## Definitions and premises

Consider $N\ge 2$ atoms of one species in molten or glassy SiO$_2$, for instance the silicon atoms. Let $a_j(t)$ be a real observable of atom $j$. In a model with pair potentials it can be half the sum of the pair energies of that atom. The running time average, its mean over the atoms and the fluctuation metric are

$$
A_j(t)=\frac1t\int_0^t a_j(s)\,ds,\qquad
\bar A(t)=\frac1N\sum_{j=1}^N A_j(t),\qquad
\Omega(t)=\frac1N\sum_{j=1}^N\left[A_j(t)-\bar A(t)\right]^2 .
$$

Angle brackets denote the average over initial conditions, over thermostat noise if there is any, and, for the glass, over independently prepared samples. The premises are as follows.

1. **Stationarity.** The joint statistics of the $a_j$ do not depend on the time origin. For the glass this means that ageing is absent from the model.
2. **Equivalence.** The joint statistics do not change when the labels of the atoms are permuted. In the melt this follows if the equilibrium distribution and the dynamics, including any thermostat, are symmetric under permutation of the atoms. In the glass it is secured by assigning the labels at random in each sample.
3. **Regularity.** The $a_j$ have finite variance and are continuous in mean square, so that the time integrals exist.

With $\delta a_j=a_j-\langle a_j\rangle$, the self and distinct covariances are

$$
C_s(u)=\langle\delta a_j(s)\,\delta a_j(s+u)\rangle,\qquad
C_d(u)=\langle\delta a_j(s)\,\delta a_k(s+u)\rangle\quad(j\neq k).
$$

By stationarity $C_s$ is even in $u$. For $C_d$, a shift of the time origin turns $u$ into $-u$ with $j$ and $k$ exchanged, and equivalence removes the exchange. Both functions are therefore even.

## Reduction to one correlation function

Averaging over time and averaging over atoms are linear operations that commute. Hence

$$
A_j(t)-\bar A(t)=\frac1t\int_0^t d_j(s)\,ds,\qquad
d_j(s)=a_j(s)-\frac1N\sum_{k=1}^N a_k(s).
$$

By equivalence $\langle d_j\rangle=0$. The covariance of $d_j$ follows from two sums. The covariance of $\delta a_j$ with the atomic mean contains one self term and $N-1$ distinct terms:

$$
\Big\langle \delta a_j(s)\,\frac1N\sum_k\delta a_k(s+u)\Big\rangle
=\frac{C_s(u)+(N-1)C_d(u)}{N}.
$$

The covariance of the atomic mean with itself is the average of this expression over $j$, and so has the same value. In the product $d_j(s)\,d_j(s+u)$ the mixed term enters twice with a minus sign and the mean-mean term once with a plus sign:

$$
K(u)\equiv\langle d_j(s)\,d_j(s+u)\rangle
=C_s(u)-\frac{C_s(u)+(N-1)C_d(u)}{N}
=\Big(1-\frac1N\Big)\left[C_s(u)-C_d(u)\right].
$$

Assume $K(0)>0$ and define the normalised correlation function

$$
\rho(u)=\frac{K(u)}{K(0)}=\frac{C_s(u)-C_d(u)}{C_s(0)-C_d(0)} .
$$

The Cauchy-Schwarz inequality gives $|\rho(u)|\le1$. If $C_d=0$, or if $C_d(u)$ is proportional to $C_s(u)$, then $\rho(u)=C_s(u)/C_s(0)$, the single-particle correlation function. The second case includes a conserved sum $\sum_j a_j$ with a fixed value, for which $C_d=-C_s/(N-1)$.

## The metric at finite time

All atoms contribute equally to the expectation of $\Omega$, so

$$
\langle\Omega(t)\rangle=\frac1{t^2}\int_0^t\!ds\int_0^t\!ds'\,K(s'-s).
$$

For a lag $u=s'-s$ between 0 and $t$, the earlier time ranges over an interval of length $t-u$. Negative lags contribute the same amount because $K$ is even. Therefore

$$
\langle\Omega(t)\rangle=\frac{2}{t^2}\int_0^t(t-u)\,K(u)\,du .
$$

As $t\to0$, $A_j(t)$ tends to $a_j(0)$ in mean square, so $\Omega(0)$ is the variance over the atoms at the initial instant and $\langle\Omega(0)\rangle=K(0)$. The ratio of expectations is

$$
\boxed{\,R(t)\equiv\frac{\langle\Omega(t)\rangle}{\langle\Omega(0)\rangle}
=\frac2t\int_0^t\Big(1-\frac ut\Big)\rho(u)\,du\,}
$$

This holds for every $t>0$ and every $N\ge2$ under the three premises.

## Decaying correlations

Suppose that $\int_0^\infty|\rho(u)|\,du$ is finite, and define

$$
\tau=\int_0^\infty\rho(u)\,du .
$$

Write $tR(t)/2$ as an integral over all $u>0$ whose integrand is $(1-u/t)\rho(u)$ for $u<t$ and zero beyond. This integrand is bounded in magnitude by $|\rho(u)|$ and tends to $\rho(u)$ at each $u$. Dominated convergence gives

$$
\lim_{t\to\infty}\frac{t\,R(t)}2=\tau,
\qquad\text{so}\qquad
R(t)\simeq\frac{2\tau}{t}\quad(\tau>0).
$$

Since $R\ge0$, $\tau$ cannot be negative. If $\tau=0$, $R$ decays faster than $1/t$.

If $m_1=\int_0^\infty u\,\rho(u)\,du$ also converges absolutely, the next term follows from

$$
\frac{t\,R(t)}2=\tau-\frac{m_1}{t}+\int_t^\infty\Big(\frac ut-1\Big)\rho(u)\,du .
$$

The last integral is at most $t^{-1}\int_t^\infty u|\rho(u)|\,du$ in magnitude, which vanishes faster than $1/t$. Hence

$$
R(t)=\frac{2\tau}{t}-\frac{2m_1}{t^2}+o(t^{-2}).
$$

If $\rho(u)\ge0$ for all $u$, the factor $1-u/t\le1$ in the boxed formula gives the bound $R(t)\le2\tau/t$ at every $t$.

## Persistent correlations

Now suppose that $\rho(u)\to\rho_\infty$ as $u\to\infty$. Because $(2/t)\int_0^t(1-u/t)\,du=1$,

$$
R(t)-\rho_\infty=\frac2t\int_0^t\Big(1-\frac ut\Big)\left[\rho(u)-\rho_\infty\right]du .
$$

For any $\varepsilon>0$ choose $u_0$ such that $|\rho(u)-\rho_\infty|<\varepsilon$ for $u>u_0$. Below $u_0$ the bracket is at most 2 in magnitude. For $t>u_0$ it follows that

$$
|R(t)-\rho_\infty|\le\frac{4u_0}{t}+\varepsilon .
$$

Letting $t\to\infty$ and then $\varepsilon\to0$ gives

$$
\lim_{t\to\infty}R(t)=\rho_\infty .
$$

The plateau has a direct meaning. By von Neumann's mean ergodic theorem, $A_j(t)-\bar A(t)$ converges in mean square to a random variable $B_j$. Consequently $\rho_\infty K(0)=\langle B_j^2\rangle$: the plateau measures the differences between the long-time averages of the atoms.

## What the metric decides

If the stationary dynamics is ergodic, the long-time average of $d_j$ equals its ensemble mean, which is zero. Then $B_j=0$ and $R(t)\to0$. A plateau $\rho_\infty>0$ therefore proves that ergodicity is broken. The law $2\tau/t$ follows if $\rho$ is absolutely integrable with $\tau>0$.

The converse does not hold. Let $a_j(t)=X+\xi_j(t)$, where $X$ is a frozen random number common to all atoms and the $\xi_j$ are independent, equivalent, ergodic processes. The difference $d_j$ does not contain $X$, so $R(t)\to0$, yet the long-time averages vary from run to run with $X$. The decay of $\Omega$ establishes that equivalent atoms acquire equal time averages, which is the sense of *effective* ergodicity.

Equivalence also requires that silicon and oxygen be treated separately. Let $\Omega_{\rm Si}$ and $\Omega_{\rm O}$ be the metrics of the two species and $\Delta=\bar A_{\rm Si}-\bar A_{\rm O}$. With one silicon atom per two oxygen atoms, the pooled mean is $\bar A=(\bar A_{\rm Si}+2\bar A_{\rm O})/3$. The species means deviate from it by $2\Delta/3$ and $-\Delta/3$. The cross terms vanish on summation within each species, which leaves

$$
\Omega_{\rm pool}=\frac13\,\Omega_{\rm Si}+\frac23\,\Omega_{\rm O}+\frac29\,\Delta^2 .
$$

In an ergodic melt the first two terms vanish at long times, while $\Delta$ tends to the difference of the two ensemble means. If these means differ, the pooled metric has a plateau although the melt is ergodic.

## Scatter of a single run

The results above concern expectations. To obtain the scatter of $\Omega(t)$ in one run, add the premise that the $A_j(t)$ are independent Gaussian variables with equal mean and equal variance $\sigma_t^2$. Then $N\Omega(t)/\sigma_t^2$ follows the chi-square distribution with $N-1$ degrees of freedom, whose mean is $N-1$ and whose variance is $2(N-1)$. The relative standard deviation is

$$
\frac{\sqrt{\operatorname{Var}\Omega(t)}}{\langle\Omega(t)\rangle}=\sqrt{\frac{2}{N-1}} .
$$

It does not depend on $t$: $\langle\Omega\rangle$ tends to zero at long times in the ergodic case, but the relative scatter is set by the number of atoms.

## Numerical illustration: model melt and model glass

Take a model of the silicon site energies in SiO$_2$ with a fast vibrational and a slow structural relaxation:

$$
\rho(u)=(1-f)\,e^{-u/\tau_v}+f\,e^{-u/\tau_\alpha}.
$$

The assumed parameters are a structural fraction $f=$ 0.4, a vibrational time $\tau_v=$ 0.05 ps and, for the melt, a structural time $\tau_\alpha=$ 20 ps. The model glass has the same $f$ and $\tau_v$, but $\tau_\alpha\to\infty$, so that $\rho_\infty=f$. The results are those of the model.

For a single exponential with $x=t/\tau_i$, the boxed formula gives

$$
g(x)=\frac2x\int_0^x\Big(1-\frac vx\Big)e^{-v}\,dv
=\frac2x-\frac{2}{x^2}\left(1-e^{-x}\right).
$$

The formula is linear in $\rho$, and $g(x)\to1$ as $x\to0$. Hence

$$
R_{\rm melt}(t)=(1-f)\,g(t/\tau_v)+f\,g(t/\tau_\alpha),\qquad
R_{\rm glass}(t)=(1-f)\,g(t/\tau_v)+f .
$$

The correlation time of the melt is $\tau=(1-f)\tau_v+f\tau_\alpha=$ 8.03 ps. The ratios at four run lengths are:

| $t$ (ps) | $2\tau/t$ (melt) | $R_{\rm melt}$ | $R_{\rm glass}$ |
|---:|---:|---:|---:|
| 1 | 16.1 | 0.450 | 0.457 |
| 10 | 1.61 | 0.347 | 0.406 |
| 100 | 0.161 | 0.129 | 0.401 |
| 1000 | 0.0161 | 0.0157 | 0.400 |

The short-time row shows why the run length matters. Since $e^{-v}\ge1-v$, the integral for $g$ gives $g(x)\ge1-x/3$, and therefore

$$
0\le R_{\rm glass}(t)-R_{\rm melt}(t)\le\frac{f\,t}{3\tau_\alpha}.
$$

At 1 ps the difference is 0.00658. For $N=$ 1000 silicon atoms and the Gaussian premise, the relative scatter of one run is 4.47 %, which amounts to 0.0202 in $\Omega/\langle\Omega(0)\rangle$ for the melt. The difference is smaller than this scatter, so one such run does not separate the melt from the glass. At 1000 ps the difference is 0.384, more than ten times the corresponding scatter of the glass, 0.0179.

The separation of melt and glass with increasing run length is plotted for $f=$ 0.4, $\tau_v=$ 0.05 ps and, in the melt, $\tau_\alpha=$ 20 ps, together with the upper bound $\min(1,2\tau/t)$ that follows from $0\le\rho\le1$. Both ratios first fall together towards $f$ as the vibrations average out. The glass then stays at this plateau, while the melt leaves it and approaches $2\tau/t$ from below.

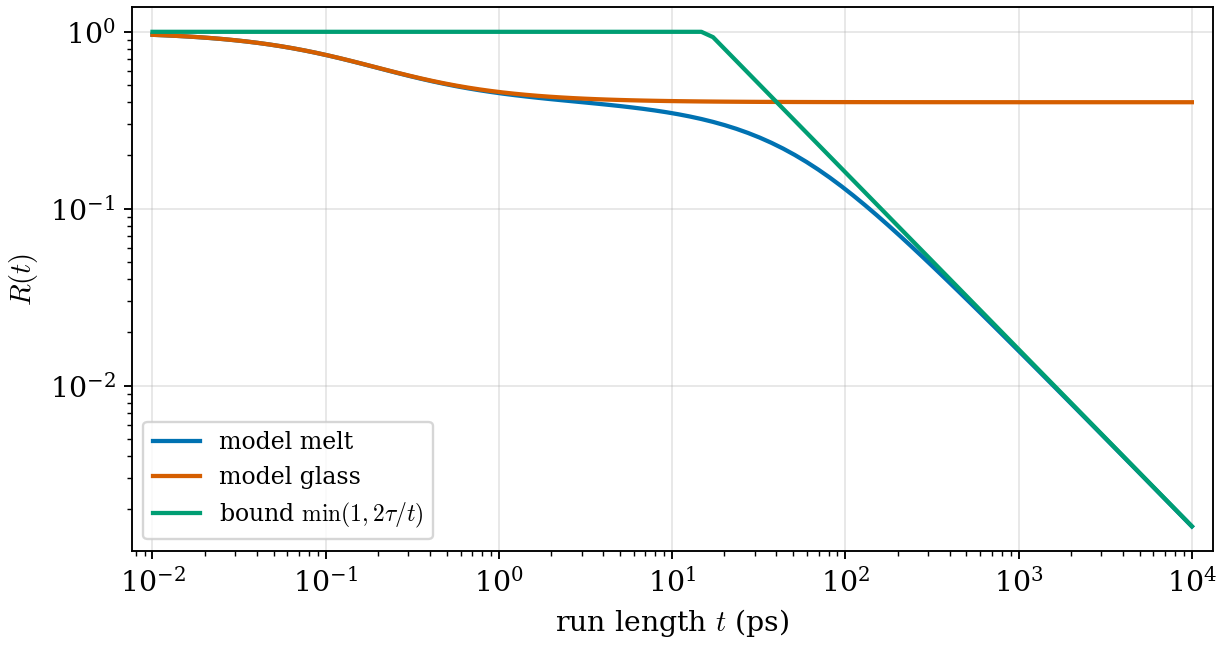

Finally, let the melt be required to reach $R\le$ 0.01. Because $\rho\ge0$ in this model, the bound $R\le2\tau/t$ makes the run length

$$
t_*=\frac{2\tau}{R_{\rm target}}
$$

sufficient. With $R_{\rm target}=$ 0.01 this gives $t_*=$ 1606 ps, where the full formula yields $R_{\rm melt}(t_*)=$ 0.00988. The model glass does not reach this target at any run length, since $R_{\rm glass}(t)\ge f=$ 0.4.